# The Stratonovich–Weyl kernel for spin $j$

A spin $j\ge 1/2$ has a state space of dimension $d=2j+1$. Its phase space is the sphere of unit vectors $\mathbf n$, with polar angle $\theta$ and azimuth $\varphi$. A **kernel** $\Delta(\mathbf n)$ attaches an operator to each point of this sphere and turns an operator $A$ into a function, its **symbol**:

$$W_A(\mathbf n)=\mathrm{Tr}\,[A\,\Delta(\mathbf n)].$$

The symbol of a density operator $\rho$ is its **Wigner function**, written $W$ without an index.

## Conventions and postulates

Spin operators $\mathbf J$ are measured in units of $\hbar$, and $|m\rangle$ is the eigenstate of $J_z$ with eigenvalue $m$. Clebsch–Gordan coefficients $\langle j_1m_1;j_2m_2|JM\rangle$ and spherical harmonics carry Condon–Shortley phases. The harmonics are orthonormal with respect to $d\Omega=\sin\theta\,d\theta\,d\varphi$ and obey $Y_{LM}^*=(-1)^MY_{L,-M}$.

Rotations are active. The rotation $R$ by an angle $\alpha$ about a unit vector $\mathbf k$ is represented by $U(R)=e^{-i\alpha\,\mathbf k\cdot\mathbf J}$, whose matrix in a multiplet of angular momentum $L$ is $D^L_{M'M}(R)$. The measure on the sphere is

$$d\mu=\frac{2j+1}{4\pi}\,d\Omega ,$$

so the total volume of phase space equals the number of states, $d$.

We require four properties of the kernel.

1. **Covariance:** $U(R)\,\Delta(\mathbf n)\,U(R)^\dagger=\Delta(R\mathbf n)$ for every rotation.
2. **Reality:** $\Delta(\mathbf n)^\dagger=\Delta(\mathbf n)$, so that Hermitian operators have real symbols.
3. **Normalisation:** $\int d\mu\,\Delta(\mathbf n)=\mathbb 1$, so that $\int d\mu\,W_A=\mathrm{Tr}\,A$.
4. **Traciality:** $\int d\mu\,W_AW_B=\mathrm{Tr}(AB)$ for all $A$ and $B$, so that expectation values are phase-space averages.

## Problem 1. An operator basis adapted to rotations

For $L=0,1,\dots,2j$ and $M=-L,\dots,L$ define the multipole operators

$$T_{LM}=\sum_{m,m'}(-1)^{j-m}\langle j\,m';j\,{-m}|LM\rangle\;|m'\rangle\langle m| .$$

Show that they form an orthonormal basis of all operators. Find their adjoints, their behaviour under rotations and the matrix of $T_{L0}$.

**Solution.** In the trace of $T_{LM}^\dagger T_{L'M'}$ the sign factors square to one, and the orthogonality of the Clebsch–Gordan coefficients leaves

$$\mathrm{Tr}\,(T_{LM}^\dagger T_{L'M'})=\delta_{LL'}\delta_{MM'}. \tag{1}$$

There are $\sum_{L=0}^{2j}(2L+1)=d^2$ such operators, which is the dimension of the operator space, so they form a basis.

Taking the adjoint exchanges $m$ and $m'$. The symmetry $\langle j\,m;j\,{-m'}|LM\rangle=\langle j\,m';j\,{-m}|L\,{-M}\rangle$, in which $M=m-m'$, then gives $T_{LM}^\dagger=(-1)^MT_{L,-M}$.

Because $D^{j\,*}_{m'm}=(-1)^{m'-m}D^j_{-m',-m}$, the bra $(-1)^{j-m}\langle m|$ rotates like the ket $|{-m}\rangle$. The definition of $T_{LM}$ therefore couples two spins $j$ to angular momentum $L$, and

$$U(R)\,T_{LM}\,U(R)^\dagger=\sum_{M'}D^L_{M'M}(R)\,T_{LM'}. \tag{2}$$

For $M=0$ the coefficients vanish unless $m'=m$, so $T_{L0}$ is diagonal. The symmetry of the coefficients under exchange of $L$ with one of the spins gives

$$\langle m|T_{L0}|m\rangle=\sqrt{\frac{2L+1}{d}}\;C_L(m),\qquad C_L(m)=\langle j\,m;L\,0|j\,m\rangle. \tag{3}$$

The first two cases are $C_0(m)=1$ and $C_1(m)=m/\sqrt{j(j+1)}$. Hence $T_{00}=\mathbb 1/\sqrt d$, and $T_{10}$ is proportional to $J_z$.

## Problem 2. What covariance fixes

Find the most general kernel that obeys postulate 1.

**Solution.** A rotation about the $z$ axis leaves the north pole $\hat{\mathbf z}$ in place, so it must leave $\Delta(\hat{\mathbf z})$ unchanged. By (2) such a rotation multiplies $T_{LM}$ by $e^{-iM\alpha}$. All terms with $M\ne0$ are therefore absent:

$$\Delta(\hat{\mathbf z})=\sum_{L=0}^{2j}b_L\,T_{L0}.$$

The rotation $R_{\mathbf n}$ with Euler angles $(\varphi,\theta,0)$ carries $\hat{\mathbf z}$ to $\mathbf n$, and its matrix has the column $D^L_{M0}=\sqrt{4\pi/(2L+1)}\;Y_{LM}^*(\mathbf n)$. Applying it with (2), and writing $c_L=b_L\sqrt{4\pi/(2L+1)}$, gives

$$\Delta(\mathbf n)=\sum_{L=0}^{2j}c_L\sum_{M=-L}^{L}T_{LM}\,Y_{LM}^*(\mathbf n). \tag{4}$$

Conversely, (4) is covariant for any constants $c_L$. The rotations $RR_{\mathbf n}$ and $R_{R\mathbf n}$ both carry $\hat{\mathbf z}$ to $R\mathbf n$, so they differ by an initial rotation about $z$, which does not change $\Delta(\hat{\mathbf z})$. Covariance thus reduces the kernel to $d$ complex numbers, one for each rank $L$.

## Problem 3. The remaining postulates

Impose reality, normalisation and traciality on (4). Count the solutions, and recover an operator from its symbol.

**Solution.** Under $M\to-M$ both $T_{LM}$ and $Y_{LM}^*$ turn into their conjugates times $(-1)^M$, so

$$\sum_MT_{LM}Y_{LM}^*=\sum_MT_{LM}^\dagger Y_{LM}.$$

Each inner sum in (4) is thus Hermitian. Sums of different rank are linearly independent, so reality holds if and only if every $c_L$ is real.

In the integral of (4) over the sphere the harmonics with $L\ge1$ drop out, while $\int d\Omega\,Y_{00}^*=\sqrt{4\pi}$. This leaves

$$\int d\mu\,\Delta=c_0\sqrt{\frac{d}{4\pi}}\;\mathbb 1 ,$$

and normalisation requires $c_0=\sqrt{4\pi/d}$.

Traciality is bilinear in $A$ and $B$, so it suffices to impose it on basis elements. By (1) and the two forms of the inner sum, the symbol of $T_{LM}$ is $c_LY_{LM}$ and that of $T_{LM}^\dagger$ is $c_LY_{LM}^*$. For $A=T_{LM}^\dagger$ and $B=T_{L'M'}$ the postulate reads

$$\frac{d}{4\pi}\,c_L^2\,\delta_{LL'}\delta_{MM'}=\delta_{LL'}\delta_{MM'} .$$

Hence $c_L=\epsilon_L\sqrt{4\pi/d}$ with $\epsilon_L=\pm1$. These values are real, so reality already follows from covariance and traciality. The **Stratonovich–Weyl kernel** is

$$\boxed{\;\Delta(\mathbf n)=\sqrt{\frac{4\pi}{2j+1}}\;\sum_{L=0}^{2j}\epsilon_L\sum_{M=-L}^{L}T_{LM}\,Y_{LM}^*(\mathbf n),\qquad \epsilon_0=1\;} \tag{5}$$

The signs $\epsilon_1,\dots,\epsilon_{2j}$ are free, so the postulates have $2^{2j}$ solutions.

An operator $A=\sum a_{LM}T_{LM}$ has the symbol $W_A=\sum c_La_{LM}Y_{LM}$. Multiplying by (4) and integrating gives each $a_{LM}T_{LM}$ the factor $c_L^2\,d/4\pi=1$, so

$$A=\int d\mu\;W_A(\mathbf n)\,\Delta(\mathbf n).$$

The same kernel therefore works in both directions, and operators correspond one to one to functions built from harmonics with $L\le2j$.

## Problem 4. Choosing the signs by the classical limit

Take the signs to be independent of $j$. Choose them so that, as $j\to\infty$, each Legendre moment of the Wigner function of $|m=j\rangle$ tends to that of a point at the north pole. Then find the symbol of $\mathbf J$ and the motion of $W$ under $H=\hbar\omega J_z$.

**Solution.** For a diagonal state $\rho=\sum_mp_m|m\rangle\langle m|$ the terms of (5) with $M\neq0$ have zero trace with $\rho$. With (3) and $Y_{L0}=\sqrt{(2L+1)/4\pi}\,P_L(\cos\theta)$,

$$W(\theta)=\frac1d\sum_{L=0}^{2j}\epsilon_L(2L+1)\,t_L\,P_L(\cos\theta),\qquad t_L=\sum_mp_m\,C_L(m). \tag{6}$$

The orthogonality of the Legendre polynomials gives the moments

$$\int d\mu\;W\,P_L(\cos\theta)=\epsilon_L\,t_L. \tag{7}$$

For the state $|j\rangle$ we have $t_L=\gamma_L\equiv C_L(j)$. This coefficient is positive in the Condon–Shortley convention, and Racah's formula gives

$$\gamma_L^2=\frac{(2j+1)\,[(2j)!]^2}{(2j-L)!\,(2j+L+1)!}=\prod_{k=1}^{L}\frac{d-k}{d+k}. \tag{8}$$

At fixed $L$ each factor tends to one as $j\to\infty$, so the moment (7) tends to $\epsilon_L$. A point at the north pole has the moments $P_L(1)=1$. The requirement selects $\epsilon_L=+1$ for all $L$, and **we use these signs from here on**.

By (3), $J_z=\sqrt{j(j+1)\,d/3}\;T_{10}$, and the symbol of $T_{10}$ is $\sqrt{3/d}\,\cos\theta$. Covariance extends the result to the other components:

$$W_{\mathbf J}(\mathbf n)=\sqrt{j(j+1)}\;\mathbf n. \tag{9}$$

Covariance also gives $W_{UAU^\dagger}(\mathbf n)=W_A(R^{-1}\mathbf n)$. The evolution operator of $H=\hbar\omega J_z$ is the rotation by $\omega t$ about $z$, so $W(\theta,\varphi,t)=W(\theta,\varphi-\omega t,0)$. For every $j$ the Wigner function precesses rigidly.

## Problem 5. Spin 1/2

Find the Wigner function of $\rho=(\mathbb 1+\mathbf r\cdot\boldsymbol\sigma)/2$, where $\boldsymbol\sigma$ are the Pauli matrices and $|\mathbf r|\le1$. When is it negative somewhere, and how much negative weight does it carry?

**Solution.** At the north pole, (5) and (3) give $\Delta(\hat{\mathbf z})=\mathbb 1/2+\sqrt{3/2}\;T_{10}$ with $T_{10}=\sigma_z/\sqrt2$. Rotating to $\mathbf n$ and using $\mathrm{Tr}\,\sigma_a\sigma_b=2\delta_{ab}$,

$$\Delta(\mathbf n)=\frac{\mathbb 1+\sqrt3\;\mathbf n\cdot\boldsymbol\sigma}{2},\qquad W(\mathbf n)=\frac{1+\sqrt3\;\mathbf r\cdot\mathbf n}{2}. \tag{10}$$

The minimum lies opposite to $\mathbf r$ and equals $(1-\sqrt3\,|\mathbf r|)/2$. Thus $W$ is negative somewhere if and only if $|\mathbf r|>1/\sqrt3$, which is 0.577. The other sign, $\epsilon_1=-1$, replaces $\mathbf n$ by $-\mathbf n$ and has the same threshold.

Put $s=\sqrt3\,|\mathbf r|$ and let $u$ be the cosine of the angle between $\mathbf n$ and $\mathbf r$. After integration over the azimuth about $\mathbf r$ the measure is $du$. For $s>1$ the negative region is the cap $u<-1/s$, and the magnitude of its weight is

$$-\int_{-1}^{-1/s}\frac{1+su}{2}\,du=\frac{(s-1)^2}{4s}.$$

For a pure state $s=\sqrt3$, and this weight is 0.0774.

## Problem 6. Negativity for any spin

Find the eigenvalues of the kernel. Show that for every $j\ge1/2$ some state has a negative Wigner function somewhere, and find a condition on the purity $\mathrm{Tr}\,\rho^2$ that excludes negative values.

**Solution.** By covariance the eigenvalues do not depend on $\mathbf n$. At the north pole the kernel is diagonal, with entries

$$\Delta_m=\frac1d\sum_{L=0}^{2j}(2L+1)\,C_L(m). \tag{11}$$

At a general point, $\Delta_m$ belongs to the eigenstate of $\mathbf n\cdot\mathbf J$ with eigenvalue $m$. Hence $W(\mathbf n)$ is the average of $\Delta_m$ over the outcomes of a spin measurement along $\mathbf n$.

From $\Delta(\hat{\mathbf z})=\sum_L\sqrt{(2L+1)/d}\;T_{L0}$ and (1),

$$\mathrm{Tr}\,\Delta=1,\qquad \mathrm{Tr}\,\Delta^2=\frac1d\sum_{L=0}^{2j}(2L+1)=d .$$

Non-negative numbers that sum to one have a sum of squares of at most one. Since $d\ge2$, at least one $\Delta_m$ is negative, and the corresponding state $|m\rangle$ has $W(\hat{\mathbf z})<0$.

Now split off the traces, $\rho=\mathbb 1/d+\rho'$ and $\Delta=\mathbb 1/d+\Delta'$, so that $W=1/d+\mathrm{Tr}\,\rho'\Delta'$. The Cauchy–Schwarz inequality for the trace product gives

$$W\ge\frac1d-\sqrt{\Big(\mathrm{Tr}\,\rho^2-\frac1d\Big)\Big(d-\frac1d\Big)} .$$

The right side is non-negative when

$$\mathrm{Tr}\,\rho^2\le\frac{d}{d^2-1}, \tag{12}$$

so this condition is sufficient for $W\ge0$ on the whole sphere. For $d=2$ the purity is $(1+|\mathbf r|^2)/2$, and (12) reproduces the threshold $|\mathbf r|\le1/\sqrt3$ of Problem 5.

## Problem 7. A model of Mn²⁺ in ZnS

Model the impurity as a single spin $j=S=5/2$, with operators $\mathbf S$, on a site of cubic symmetry. The model has no other degree of freedom. With the coordinate axes along the cube axes and a field $B$ along $z$, its Hamiltonian is

$$H=g\mu_BB\,S_z+aK,\qquad K=\frac16\Big[S_x^4+S_y^4+S_z^4-\frac15S(S+1)(3S^2+3S-1)\Big].$$

We assume $g$ = 2 and an anisotropy constant $a$ = 0.0001 meV. The temperatures derived below rest on these assumed parameters and are results of the model. Find the eigenvalues of the kernel and the symbol of $H$.

**Solution.** With $d=6$, equations (8) and (11) give:

| $L$ | $\gamma_L$ | $m$ | $\Delta_m$ |
|---|---|---|---|
| 0 | 1 | $-5/2$ | −0.01428 |
| 1 | 0.845 | $-3/2$ | 0.1092 |
| 2 | 0.598 | $-1/2$ | −0.3843 |
| 3 | 0.345 | $1/2$ | 0.8466 |
| 4 | 0.154 | $3/2$ | −1.364 |
| 5 | 0.0465 | $5/2$ | 1.807 |

Every Wigner function of this spin therefore lies between $\Delta_{3/2}$ and $\Delta_{5/2}$.

The matrix of $K$ follows from the ladder elements $\langle m+1|S_+|m\rangle=\sqrt{S(S+1)-m(m+1)}$. The states $|{\pm1/2}\rangle$ are eigenstates with eigenvalue 1. On each of the pairs $(|5/2\rangle,|{-3/2}\rangle)$ and $(|{-5/2}\rangle,|3/2\rangle)$, $K$ acts as

$$\frac12\begin{pmatrix}1&\sqrt5\\ \sqrt5&-3\end{pmatrix},$$

with eigenvalues 1 and $-2$. Thus $K$ has a quartet at 1 and a doublet at $-2$, and its trace vanishes.

$K$ is invariant under the 24 rotations of the cube, and by covariance so is $W_K$. The character formula gives the number of invariant harmonics of rank $L$ as

$$\frac1{24}\Big[2L+1+8\chi_L(2\pi/3)+9\chi_L(\pi)+6\chi_L(\pi/2)\Big],\qquad \chi_L(\alpha)=\frac{\sin[(L+\frac12)\alpha]}{\sin(\alpha/2)} .$$

For $L=0,\dots,5$ these numbers are $1,0,0,0,1,0$. The vanishing trace removes $L=0$, so $W_K$ is a multiple of the one cubic harmonic of rank 4:

$$W_K=\kappa f(\mathbf n),\qquad f=n_x^4+n_y^4+n_z^4-\frac35 .$$

This $f$ has rank 4 because it is the restriction to the sphere of the harmonic quartic $x^4+y^4+z^4-\frac35(x^2+y^2+z^2)^2$.

To find $\kappa$, average $f$ over $\varphi$. The result is an axially symmetric harmonic of rank 4 with the value $2/5$ at the pole, namely $\frac25P_4(\cos\theta)$. Traciality for the pair $K$ and $|S\rangle\langle S|$, together with (7), gives

$$\frac12=\langle S|K|S\rangle=\frac25\,\kappa\,\gamma_4 .$$

By (8), $\gamma_4=1/\sqrt{42}$, so $\kappa=5\sqrt{42}/4$. Adding the Zeeman term with (9),

$$W_H=g\mu_BB\sqrt{S(S+1)}\,\cos\theta+\frac{5\sqrt{42}}{4}\,a\,f(\mathbf n). \tag{13}$$

The coefficient $\kappa$ is 8.10. Substituting the symbol (9) for $\mathbf S$ inside $K$ would give $f$ the coefficient $S^2(S+1)^2/6$, which is 12.8. The symbol of a product therefore differs in general from the product of the symbols.

## Problem 8. The impurity in zero field

Let $B=0$ and $\rho=e^{-H/k_BT}/\mathrm{Tr}\,e^{-H/k_BT}$. Find $W$ and the temperature below which it has negative values.

**Solution.** For $a>0$ the doublet lies $3a$ below the quartet. Its total population is

$$p=\frac{1}{1+2e^{-3a/k_BT}},$$

which rises monotonically from $1/3$ to 1 on cooling. The projectors on the doublet and the quartet are $(\mathbb 1-K)/3$ and $(2\cdot\mathbb 1+K)/3$, so

$$\rho=\frac p2\,\frac{\mathbb 1-K}{3}+\frac{1-p}{4}\,\frac{2\cdot\mathbb 1+K}{3}=\frac{\mathbb 1}{6}-\frac{3p-1}{12}\,K .$$

The identity has the symbol $\mathrm{Tr}\,\Delta=1$, and $W_K$ is known from Problem 7. Hence

$$W(\mathbf n)=\frac16-\frac{5\sqrt{42}}{48}\,(3p-1)\,f(\mathbf n). \tag{14}$$

Since the squares of the components of $\mathbf n$ sum to one, $f$ ranges from $-4/15$ on the body diagonals to $2/5$ on the cube axes. The minima of $W$ lie at the six axis directions, where

$$W_{\min}=\frac16-\frac{\sqrt{42}}{24}\,(3p-1).$$

This is negative if and only if $3p-1>4/\sqrt{42}$. Solving for the temperature gives $T<T_0$, with

$$k_BT_0=\frac{3a}{\ln\dfrac{\sqrt{42}+4}{\sqrt{42}-2}} .$$

Thus $k_BT_0/a$ is 3.53, and for the assumed $a$ the threshold is 4.10 mK. As $T\to0$, $W$ tends to −0.373 on the cube axes and to 0.527 on the body diagonals.

Equation (14) has no $L=1$ part, so by (9) and traciality $\langle\mathbf S\rangle=0$ at every temperature. The spin 5/2 can therefore have a negative Wigner function with zero mean spin, which (10) rules out for spin 1/2.

## Problem 9. The impurity in a field

Now set $a=0$ and take $B$ = 1 T. Find the temperature below which the thermal Wigner function is negative in the field direction, and a temperature above which it is non-negative everywhere.

**Solution.** Put $x=g\mu_BB/k_BT$ and $q=e^{-x}$, and label the levels by $k=m+5/2=0,\dots,5$. The populations are $q^k/Z$ with $Z=\sum_kq^k$. Writing $e_k=\Delta_{k-5/2}$ for the tabulated eigenvalues,

$$W(\hat{\mathbf z})=\frac{G(q)}{Z},\qquad G(q)=\sum_{k=0}^5e_k\,q^k,\qquad W(-\hat{\mathbf z})=\frac1Z\sum_{k=0}^5e_{5-k}\,q^k .$$

The last formula holds because a rotation by $\pi$ about $y$ reverses $m$.

At the ends of the temperature range, $G(0)=e_0<0$ and $G(1)=\mathrm{Tr}\,\Delta=1$. Completing squares in the derivative gives

$$G'(q)=e_1\Big(1+\frac{e_2}{e_1}q\Big)^2+5e_5\,q^2\Big(q+\frac{2e_4}{5e_5}\Big)^2+\eta\,q^2,\qquad \eta=3e_3-\frac{e_2^2}{e_1}-\frac{4e_4^2}{5e_5}.$$

The numbers $e_1$, $e_5$ and $\eta$ = 0.364 are positive, so $G$ increases strictly and has a single zero, at $q_-$ = 0.297. Therefore $W(\hat{\mathbf z})<0$ if and only if $T<T_-$, where

$$T_-=\frac{g\mu_BB}{k_B\ln(1/q_-)} .$$

The table gives the values at the two poles and the mean spin $\langle S_z\rangle=\sqrt{S(S+1)}\int d\mu\,W\cos\theta$. By (7) this mean equals $\sum_k(k-5/2)\,q^k/Z$.

| $T$ (K) | $\langle S_z\rangle$ | $W(-\hat{\mathbf z})$ | $W(\hat{\mathbf z})$ |
|---|---|---|---|
| 0.5 | −2.43 | 1.60 | −0.00781 |
| 2 | −1.56 | 0.641 | 0.0120 |
| 20 | −0.195 | 0.202 | 0.136 |

For the second temperature, sum the geometric series in the purity:

$$\mathrm{Tr}\,\rho^2=\frac{1}{Z^2}\sum_{k=0}^5q^{2k}=\frac{\tanh(x/2)}{\tanh3x}.$$

Its logarithmic derivative, $1/\sinh x-6/\sinh6x$, is positive for $x>0$ because $\sinh6x>6\sinh x$. The purity thus grows with $x$ and reaches the bound $6/35$ of (12) once, at $x_+$ = 0.0993. Condition (12) holds for $T\ge T_+=g\mu_BB/(k_Bx_+)$.

Both temperatures are proportional to $B$. At 1 T the Wigner function of the model impurity is negative in the field direction below $T_-$ = 1.11 K, and it is non-negative on the whole sphere above $T_+$ = 13.5 K.

As the temperature rises at $B$ = 1 T and $a=0$, the plotted value $W(\hat{\mathbf z})$ climbs from the ground-state limit $\Delta_{-5/2}$ = −0.01428, crosses zero at $T_-$ and approaches the uniform value $1/6$. At $T_+$ it has already reached 0.122: the purity condition (12) covers the whole sphere, but it is only sufficient.

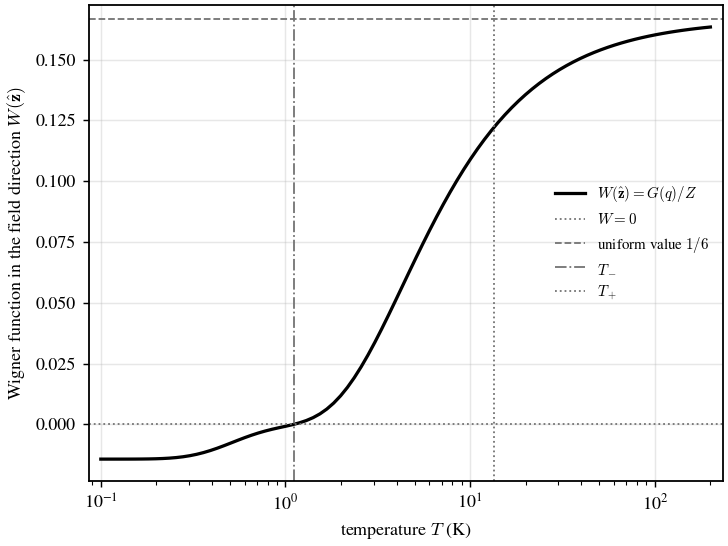

